## The fluoride–oxyfluoride boundary from a two-state model

I want the ratio of oxyfluoride to fluoride in a heated process-gas line carrying moist HF:

$$\mathrm{MF}_n+\mathrm{H_2O}\rightleftharpoons \mathrm{MOF}_{n-2}+2\,\mathrm{HF}.$$

My premises are classical ideal gases, equilibrium at temperature $T$, no condensed phase and no other reaction. I write A for $\mathrm{MF}_n$, B for $\mathrm{MOF}_{n-2}$, $\beta=1/k_BT$, and $x_i=p_i/p_0$ for a partial pressure in units of the standard pressure $p_0$.

### The model

I give each molecule a mass $m_i$, free translation and one nondegenerate internal level $\varepsilon_i$, measured from the separated atoms. Its partition function in a volume $V$ is

$$z_i=\frac{V}{\Lambda_i^3}e^{-\beta\varepsilon_i},\qquad \Lambda_i=\frac{h}{\sqrt{2\pi m_ik_BT}}.$$

Water and HF are reservoirs, each with a large number $N_i=\beta p_iV$ of molecules. Their chemical potentials obey

$$e^{\beta\mu_i}=N_i/z_i=\beta p_i\Lambda_i^3e^{\beta\varepsilon_i}.$$

A single metal atom then has two states, A and B. Going from A to B takes one water molecule from the reservoirs and returns two HF molecules, so the statistical weights are

$$w_A=z_A,\qquad w_B=z_B\,e^{\beta(\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{HF}})}.$$

Metal atoms are independent, so $r=p_B/p_A=w_B/w_A$. Substituting, I get

$$\boxed{r=K\,\frac{x_{\mathrm{H_2O}}}{x_{\mathrm{HF}}^2}},\qquad K=\frac{k_BT}{p_0\Lambda_*^3}e^{-\beta\Delta\varepsilon}.$$

Here $\Delta\varepsilon=\varepsilon_B+2\varepsilon_{\mathrm{HF}}-\varepsilon_A-\varepsilon_{\mathrm{H_2O}}$, and $\Lambda_*$ is the thermal wavelength for the mass

$$m_*=\frac{m_Bm_{\mathrm{HF}}^2}{m_Am_{\mathrm{H_2O}}}.$$

The oxyfluoride fraction is $f=r/(1+r)$. Setting $r=1$ gives the equal-pressure boundary:

$$\log_{10}x_{\mathrm{H_2O}}=2\log_{10}x_{\mathrm{HF}}-\log_{10}K.$$

With water on the vertical axis, this is a straight line of slope 2. The oxyfluoride predominates above it and the fluoride below it.

### Numbers

I take $n=6$ with the masses of ReF₆, ReOF₄, H₂O and HF: 300.2, 278.2, 18.0 and 20.0 amu. The line is at 400 K, and $p_0$ is 100000 Pa. For $\Delta\varepsilon$ I use an assumed 0.5 eV, so the results belong to the model and not to the real rhenium compounds.

Then $m_*$ is 20.6 amu, $\Lambda_*$ is 0.0192 nm, the prefactor $k_BT/p_0\Lambda_*^3$ is 7.76 × 10⁶, and $K$ is 3.89. The table gives the boundary water pressure $p_{\mathrm{HF}}^2/Kp_0$, together with $r$ and $f$ at a fixed water pressure of 0.1 Pa.

| HF pressure (Pa) | Boundary water pressure (Pa) | $r$ | $f$ |
|---|---|---|---|
| 10 | 2.57 × 10⁻⁴ | 389 | 0.997 |
| 100 | 0.0257 | 3.89 | 0.796 |
| 1000 | 2.57 | 0.0389 | 0.0375 |

Each decade of HF moves the boundary up by two decades of water. Dilution with dry inert gas that divides both reservoir pressures by $s$ multiplies $r$ by $s$. Diluting the middle row by a factor of 10 thus raises $f$ from 0.796 to 0.975.

The plot below shows the boundary on logarithmic pressure axes at 400 K with the assumed $\Delta\varepsilon$ of 0.5 eV, between the parallel lines on which $f$ is 9/10 and 1/10. The points mark the three conditions of the table, all at a water pressure of 0.1 Pa. At that water pressure the boundary lies at 197 Pa of HF, so the first two points fall on the oxyfluoride side and the third on the fluoride side.

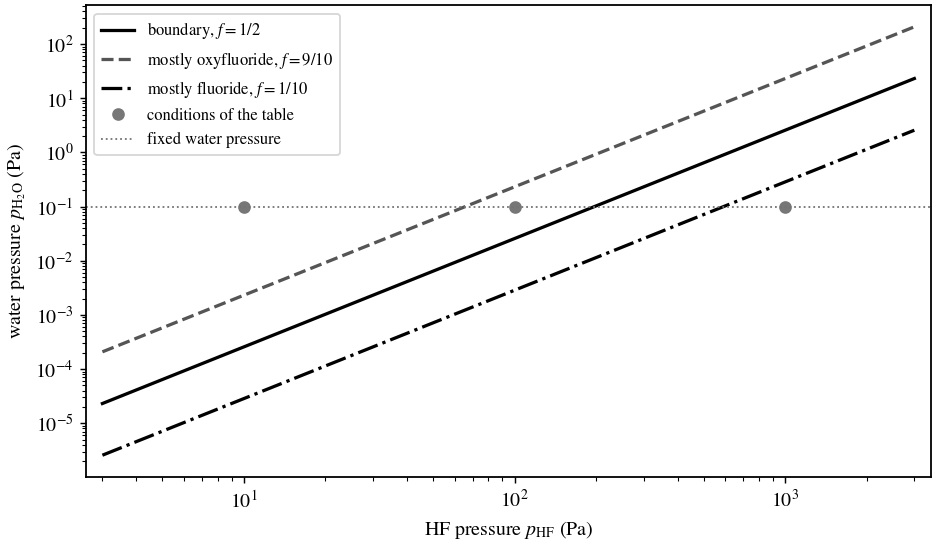

### Comparison with the general statement

For ideal gases with any internal structure, $\mu_i=\mu_i^\circ(T)+k_BT\ln x_i$. The equilibrium condition $\mu_B+2\mu_{\mathrm{HF}}=\mu_A+\mu_{\mathrm{H_2O}}$ gives the boxed ratio again, with

$$K=e^{-\beta\Delta\mu^\circ},\qquad \Delta\mu^\circ=\mu_B^\circ+2\mu_{\mathrm{HF}}^\circ-\mu_A^\circ-\mu_{\mathrm{H_2O}}^\circ.$$

My model is the case $\mu_i^\circ=\varepsilon_i+k_BT\ln(\beta p_0\Lambda_i^3)$. Adding rotational, vibrational and electronic levels multiplies each $z_i$ by an internal partition function $q_i(T)$, and hence $K$ by $q_Bq_{\mathrm{HF}}^2/(q_Aq_{\mathrm{H_2O}})$. This factor contains no pressure, so it shifts the boundary without tilting it. The metal, $n$ and $T$ set the intercept through $K$; the slope counts the two HF molecules released per water molecule consumed.